# Two-configuration cluster model of the main line and the satellite

In a $2p$ photoemission spectrum of a $3d^9$ compound, each spin-orbit component of the core level can appear as two lines. This section derives their separation and intensity ratio from a cluster with one $3d$ hole. The same electron configurations describe the cluster before and after emission, but the core hole changes their energies and therefore their mixing.

## Premises and conventions

1. The cluster has one metal ion and $m$ ligand orbitals. One $3d$ orbital couples to the ligands; the other four $3d$ orbitals stay filled. Before emission there is one hole in the set formed by the coupling $3d$ orbital and the ligand orbitals.
2. All ligand orbitals have the same energy, and there is no hopping between them. Hopping between metal and ligands conserves spin.
3. A $2p$ hole attracts each $3d$ electron with energy $-Q$, where $Q>0$. It leaves the hopping unchanged. Exchange and multipole interactions between the $2p$ and $3d$ shells are omitted, as is $3d$ spin-orbit coupling.
4. The photoelectron leaves without interacting with the cluster (sudden approximation). Its dipole matrix element and density of states are taken as equal for the two lines of one spin-orbit component.
5. Binding energy is $E_B=h\nu-\varepsilon_k$, with $\varepsilon_k$ the kinetic energy of the photoelectron. The **main line** is the line at lower binding energy, and the **satellite** is the one at higher binding energy. Intensity means the area of a line.

The configuration $|d^9\rangle$ has the hole on the metal. In $|d^{10}\underline{L}_j\rangle$ an electron from ligand orbital $j$ has filled the $3d$ shell, and the hole is on that ligand.

## Energies of the configurations

Let $\varepsilon_d$ be the energy of the first electron in the coupling $3d$ orbital, including its interaction with the eight other $3d$ electrons. Let $U$ be the repulsion between two electrons in that orbital, and $\varepsilon_L$ the energy of a ligand electron. Apart from a common constant,

$$E(d^9)=\varepsilon_d+2m\varepsilon_L,\qquad E(d^{10}\underline{L}_j)=2\varepsilon_d+U+(2m-1)\varepsilon_L .$$

The charge-transfer energy is therefore

$$\Delta\equiv E(d^{10}\underline{L}_j)-E(d^9)=\varepsilon_d+U-\varepsilon_L . \tag{1}$$

It may have either sign. With a core hole present, the two configurations gain the attraction energies $-9Q$ and $-10Q$. Their separation becomes

$$\Delta_f=\Delta-Q . \tag{2}$$

## Reduction to two states

Hopping connects $|d^9\rangle$ to each $|d^{10}\underline{L}_j\rangle$. The phase of each ligand-hole state can be chosen separately, so let the matrix elements be $-t_j$ with $t_j>0$. Define

$$T=\Big(\sum_j t_j^2\Big)^{1/2},\qquad |d^{10}\underline{L}\rangle=\frac1T\sum_j t_j\,|d^{10}\underline{L}_j\rangle . \tag{3}$$

With the energy of $d^9$ as zero, the Hamiltonian $H_i$ before emission gives

$$H_i|d^9\rangle=-\sum_j t_j|d^{10}\underline{L}_j\rangle=-T|d^{10}\underline{L}\rangle,$$

$$H_i|d^{10}\underline{L}\rangle=\Delta|d^{10}\underline{L}\rangle-\frac1T\sum_j t_j^2\,|d^9\rangle=\Delta|d^{10}\underline{L}\rangle-T|d^9\rangle .$$

These two states form a closed block. A ligand combination $\sum_j u_j|d^{10}\underline{L}_j\rangle$ with $\sum_j u_jt_j=0$ does not couple to $|d^9\rangle$ and keeps the energy $\Delta$. The same reduction holds with a core hole, with $\Delta$ replaced by $\Delta_f$.

In the order $|d^9\rangle$, $|d^{10}\underline{L}\rangle$, the two Hamiltonians are

$$H_i=\begin{pmatrix}0&-T\\-T&\Delta\end{pmatrix},\qquad
H_f=C_j+\begin{pmatrix}0&-T\\-T&\Delta-Q\end{pmatrix}. \tag{4}$$

In $C_j$ the index denotes the angular momentum of the core hole, $j=3/2$ or $1/2$. This constant is the energy needed to create the core hole while the configuration stays $d^9$.

## Ground state

Define

$$W_0=\sqrt{\Delta^2+4T^2},\qquad \cos2a=\frac{\Delta}{W_0},\qquad \sin2a=\frac{2T}{W_0},\qquad 0<2a<\pi . \tag{5}$$

Thus $\tan2a=2T/\Delta$ when $\Delta\ne0$, and the interval fixes the branch. The initial Hamiltonian becomes

$$H_i=\frac{\Delta}{2}-\frac{W_0}{2}
\begin{pmatrix}\cos2a&\sin2a\\ \sin2a&-\cos2a\end{pmatrix}.$$

The angle-difference formulas give

$$\begin{pmatrix}\cos2a&\sin2a\\ \sin2a&-\cos2a\end{pmatrix}
\begin{pmatrix}\cos a\\ \sin a\end{pmatrix}
=\begin{pmatrix}\cos(2a-a)\\ \sin(2a-a)\end{pmatrix}
=\begin{pmatrix}\cos a\\ \sin a\end{pmatrix}.$$

This matrix has zero trace, so its other eigenvalue is $-1$. The lower state of the block is therefore

$$|g\rangle=\cos a\,|d^9\rangle+\sin a\,|d^{10}\underline{L}\rangle,\qquad E_g=\frac{\Delta-W_0}{2}. \tag{6}$$

Since $T>0$, $W_0>|\Delta|$ and hence $E_g<\Delta$. The uncoupled ligand combinations lie above $|g\rangle$, which is the ground state for either spin of the hole.

## Final states

With the core hole, define in the same way

$$W=\sqrt{(\Delta-Q)^2+4T^2},\qquad \cos2b=\frac{\Delta-Q}{W},\qquad \sin2b=\frac{2T}{W},\qquad 0<2b<\pi . \tag{7}$$

Thus $\tan2b=2T/(\Delta-Q)$ when $Q\ne\Delta$. The eigenstates are

$$\begin{aligned}
|f_-\rangle&=\cos b\,|d^9\rangle+\sin b\,|d^{10}\underline{L}\rangle,\\
|f_+\rangle&=-\sin b\,|d^9\rangle+\cos b\,|d^{10}\underline{L}\rangle,
\end{aligned} \tag{8}$$

with energies

$$E_\pm=C_j+\frac{\Delta-Q\pm W}{2}. \tag{9}$$

Energy conservation, $h\nu+E_g=\varepsilon_k+E_\pm$, gives $E_{B,\pm}=E_\pm-E_g$. Substitution of (6) and (9) yields

$$E_{B,\pm}=C_j+\frac{W_0-Q\pm W}{2}. \tag{10}$$

The main line belongs to $|f_-\rangle$ and the satellite to $|f_+\rangle$. Their separation is

$$\boxed{E_{B,+}-E_{B,-}=W=\sqrt{(\Delta-Q)^2+4T^2}}. \tag{11}$$

## Intensities

Let $c$ remove the selected $2p$ electron and let $a_k^\dagger$ create the photoelectron. The relevant part of the dipole operator is $M_k a_k^\dagger c$. By Fermi's golden rule and premise 4, the intensity of a final state $f$ is proportional to

$$|M_k|^2\,|\langle f|c|G\rangle|^2,$$

where $|G\rangle$ is the product of the filled core shell and $|g\rangle$. The operator $c$ acts on the core factor and leaves the valence factor unchanged up to a sign. The intensity is therefore proportional to $|\langle f|g\rangle|^2$, where the overlap contains the valence factors alone. From (6) and (8),

$$\langle f_-|g\rangle=\cos b\cos a+\sin b\sin a=\cos(b-a),$$

$$\langle f_+|g\rangle=-\sin b\cos a+\cos b\sin a=-\sin(b-a).$$

With the total intensity of the spin-orbit component set to one,

$$I_-=\cos^2(b-a),\qquad I_+=\sin^2(b-a), \tag{12}$$

and hence

$$\boxed{\frac{I_{\rm satellite}}{I_{\rm main}}=\tan^2(b-a)}. \tag{13}$$

The uncoupled ligand combinations have zero overlap with $|g\rangle$, so they add no line. The constant $C_j$ cancels from (11), and the common emission factor cancels from (13). The $2p_{3/2}$ and $2p_{1/2}$ components therefore have the same main-satellite separation and the same intensity ratio in this model.

The branch in (7) matters when $Q>\Delta$. The principal value of the arctangent then gives $2b-\pi$ instead of $2b$. This replaces $b$ by $b-\pi/2$ and turns (13) into $\cot^2(b-a)$, which is the reciprocal ratio.

## The ratio in terms of energies

The angles can be eliminated with

$$\cos2(b-a)=\cos2a\cos2b+\sin2a\sin2b
=\frac{\Delta(\Delta-Q)+4T^2}{W_0W}.$$

Since $\tan^2x=(1-\cos2x)/(1+\cos2x)$,

$$\frac{I_+}{I_-}=\frac{W_0W-\Delta(\Delta-Q)-4T^2}{W_0W+\Delta(\Delta-Q)+4T^2}. \tag{14}$$

The main line is the stronger of the two when

$$\Delta(\Delta-Q)+4T^2>0. \tag{15}$$

If the left side is negative, the satellite is stronger.

The sine of the same angle is

$$\sin2(b-a)=\sin2b\cos2a-\cos2b\sin2a
=\frac{2T\Delta-2T(\Delta-Q)}{W_0W}=\frac{2TQ}{W_0W}. \tag{16}$$

It is positive for $Q>0$, so $0<b-a<\pi/2$. Equations (12) and (16) also give

$$I_+I_-=\tfrac14\sin^22(b-a)=\frac{T^2Q^2}{W_0^2W^2}. \tag{17}$$

At $Q=0$ the two Hamiltonians have the same eigenstates, $b=a$, and the satellite vanishes. As $Q$ rises at fixed $\Delta$ and $T$, $\cot2b=(\Delta-Q)/2T$ falls. The angle $b$ therefore rises, and so does the ratio (13).

## Character of the two lines

The weight of $d^{10}\underline{L}$ in the main-line state is

$$\sin^2b=\frac{1-\cos2b}{2}=\frac12\left(1+\frac{Q-\Delta}{W}\right). \tag{18}$$

It exceeds one half when $Q>\Delta$. The main line is then predominantly the well-screened state, in which a ligand electron has filled the $3d$ shell next to the core hole. By (8), the satellite has the same weight $\sin^2b$ of $d^9$ and is predominantly the poorly screened state. For finite $T$, both states remain mixtures.

The character of a final state and its intensity are separate quantities. Let $Q>\Delta>0$ and let $T$ tend to zero. The ground state then tends to $d^9$, while the main-line state tends to $d^{10}\underline{L}$. Their overlap vanishes. Since $I_+\to1$, $W_0\to\Delta$ and $W\to Q-\Delta$, equation (17) gives

$$\lim_{T\to0}\frac{I_-}{T^2}=\frac{Q^2}{\Delta^2(Q-\Delta)^2}. \tag{19}$$

In this limit, the well-screened line owes its intensity to hybridization.

## Centroid of the two lines

The centroid follows without the final eigenstates. By completeness,

$$\overline{E}_B=\sum_{\pm}I_\pm(E_\pm-E_g)=\langle g|H_f-H_i|g\rangle .$$

Equation (4) shows that $H_f-H_i$ equals $C_j$ plus an energy $-Q$ on $|d^{10}\underline{L}\rangle$. Hence

$$\overline{E}_B=C_j-Q\sin^2a . \tag{20}$$

The centroid depends on the configuration mixture before emission. Because $I_++I_-=1$, the line positions relative to it are

$$E_{B,-}-\overline{E}_B=-W\sin^2(b-a),\qquad
E_{B,+}-\overline{E}_B=W\cos^2(b-a). \tag{21}$$

## Parameters from a pair of lines

The separation $W$ and the ratio $r=I_+/I_-$ are two data, while the model has three parameters. Suppose that $T$ is known and that $Q>\Delta$. Equation (11) then gives

$$Q-\Delta=\sqrt{W^2-4T^2}. \tag{22}$$

Because $\cos2b<0$, the angle is $2b=\pi-\arcsin(2T/W)$. Equation (13) and the range of $b-a$ give $a=b-\arctan\sqrt r$. The remaining parameters follow from

$$\Delta=2T\cot2a,\qquad Q=\Delta+\sqrt{W^2-4T^2}. \tag{23}$$

## Illustration: Cu 2p in CuF₂

Consider a film of CuF₂ on a copper wiring line, and count the Cu $2p$ emission of the film alone. With fluorine counted as F⁻, copper is Cu²⁺ and has the configuration $3d^9$. The film is represented by a model cluster with one copper ion and four fluorine orbitals of equal coupling strength $t$. The following parameters are assumed:

| Parameter | Assumed value (eV) |
|---|---:|
| Charge-transfer energy $\Delta$ | 4 |
| Core-hole attraction $Q$ | 9 |
| Hopping to each fluorine orbital $t$ | 1.25 |

Equation (3) gives $T=\sqrt{4t^2}=2t=$ 2.50 eV. The energy denominators in (5) and (7) are

$$W_0=\sqrt{\Delta^2+4T^2}=6.40\ \text{eV},\qquad
W=\sqrt{(\Delta-Q)^2+4T^2}=7.07\ \text{eV}.$$

The mixing angles on the stated branch are

$$a=\tfrac12\arccos\frac{\Delta}{W_0}=25.7^\circ,\qquad
b=\tfrac12\arccos\frac{\Delta-Q}{W}=67.5^\circ .$$

The intensity ratio is therefore

$$\frac{I_{\rm satellite}}{I_{\rm main}}=\tan^2(b-a)=0.801.$$

The satellite lies 7.07 eV above the main line in binding energy and carries a fraction 0.445 of the intensity of its spin-orbit component. Relative to the centroid, the main line lies 3.15 eV lower and the satellite 3.93 eV higher.

The satellite fraction $I_+$ of the intensity is plotted against the core-hole attraction $Q$ for three values of the hopping $t$, with $\Delta$ fixed at 4 eV. It rises with $Q$ on every curve, most abruptly for the weakest hopping. For $t=$ 1.25 eV the satellite becomes the stronger line above $Q=$ 10.25 eV, while for the strongest hopping it remains the weaker line over the whole range shown.

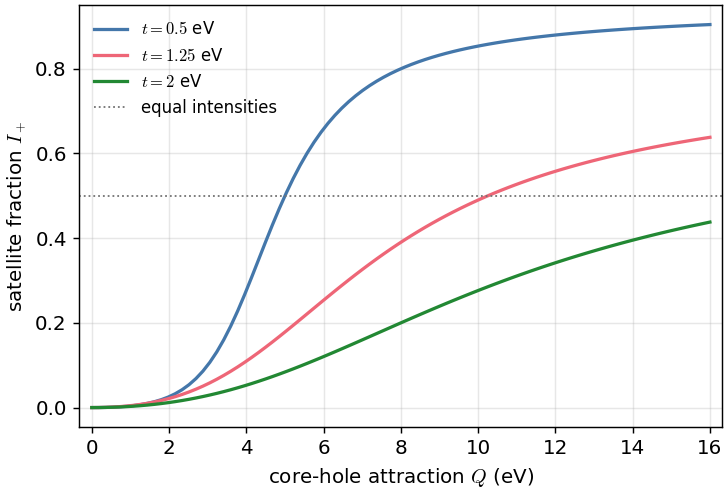

The $d^{10}\underline{L}$ weight is 0.188 in the ground state and 0.854 in the main-line state. In this model cluster, the main line is thus predominantly well screened, although the ground state is predominantly $d^9$. The same separation and ratio apply to the $2p_{3/2}$ and $2p_{1/2}$ components.